**Lecturer:** Here is the problem. A model AlGaN/GaN transistor at 150 °C has a barrier of thickness $d$ = 20 nm and assumed relative permittivity $\varepsilon_r$ = 9. Its bare surface conducts by hopping, with assumed sheet resistance $R_{\rm ref}$ = 10¹⁵ Ω per square at 25 °C and assumed activation energy $E_a$ = 0.3 eV. The two-dimensional electron gas (2DEG) has an assumed density of 10¹³ cm⁻². At $t=0$ the gate steps by $V_0$ = −2 V. Where is the edge of the virtual gate after 0.1 s? Define the edge $x_h$ as the point where the surface has followed half the gate step.

**Student:** Hopping electrons are driven by a field. Why should they obey a diffusion law?

**Lecturer:** Let $V(x,t)$ be the change in surface potential relative to the 2DEG, with $x$ measured from the gate edge. We assume an ohmic surface, a 2DEG at one potential, a local constant capacitance $C$ per area, and no leakage through the barrier. The current per gate width and charge conservation are then

$$K=-\frac{1}{R_s}\frac{\partial V}{\partial x},\qquad C\frac{\partial V}{\partial t}=-\frac{\partial K}{\partial x}.$$

Eliminating $K$ gives

$$\frac{\partial V}{\partial t}=D\frac{\partial^2 V}{\partial x^2},\qquad D=\frac{1}{R_sC}.$$

The field drives the current, but the stored charge sets the field. So the voltage diffuses.

**Student:** And the profile?

**Lecturer:** Treat the surface as a half-line with $V(0,t)=V_0$ and $V(x,0)=0$. Put $V=V_0f(\eta)$ with $\eta=x/(2\sqrt{Dt})$. The equation becomes $f''=-2\eta f'$, so $f'\propto e^{-\eta^2}$. With $f(0)=1$ and $f(\infty)=0$,

$$V(x,t)=V_0\,\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right).$$

**Student:** That has no sharp edge.

**Lecturer:** Hence the half-step definition. Solving $\operatorname{erfc}(\eta_h)=1/2$ gives $\eta_h$ = 0.4769, and

$$x_h=2\eta_h\sqrt{\frac{t}{R_sC}}.$$

Now the numbers. With 0 °C at 273.15 K, the absolute temperatures are $T$ = 423.15 K and $T_{\rm ref}$ = 298.15 K.

$$R_s=R_{\rm ref}\exp\!\left[\frac{E_a}{k_B}\left(\frac1T-\frac1{T_{\rm ref}}\right)\right],\qquad C=\frac{\varepsilon_r\varepsilon_0}{d}$$

- $R_s$ = 3.18 × 10¹³ Ω per square
- $C$ = 0.00398 F/m²
- $D$ = 1/[(3.18 × 10¹³ Ω)(0.00398 F/m²)] = 7.90 × 10⁻¹² m²/s, since Ω·F = s
- $x_h$ = 2(0.4769)√[(7.90 × 10⁻¹² m²/s)(0.1 s)] = **848 nm**

**Student:** Surely a larger gate step pushes the edge farther.

**Lecturer:** Not in this linear model: $V_0$ cancels from $V/V_0=1/2$. Constant $C$ does require a populated 2DEG. The largest density loss is $C|V_0|/q$ = 4.97 × 10¹² cm⁻², where $q$ is the elementary charge. That is below the initial density, so the condition holds.

**Student:** Heating from 25 °C cuts $R_s$ by a factor of 31.5. Does the edge go that much farther?

**Lecturer:** Only by the square root, 5.61. At 25 °C the edge would be at 151 nm after the same 0.1 s. Reaching 848 nm there would take 3.15 s, because equal lengths require equal $t/(R_sC)$.

How does heating change the profile behind these edges? The plot shows $V/V_0$ along the surface at 25 °C and 150 °C, both 0.1 s after the step and with the same barrier. Neither profile has a sharp front, but the hot one is stretched outward, so it crosses the half-step line at 848 nm instead of 151 nm.

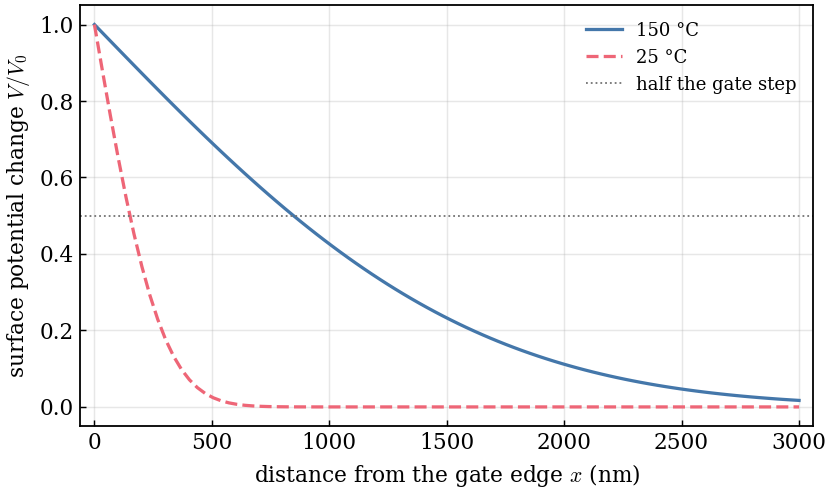

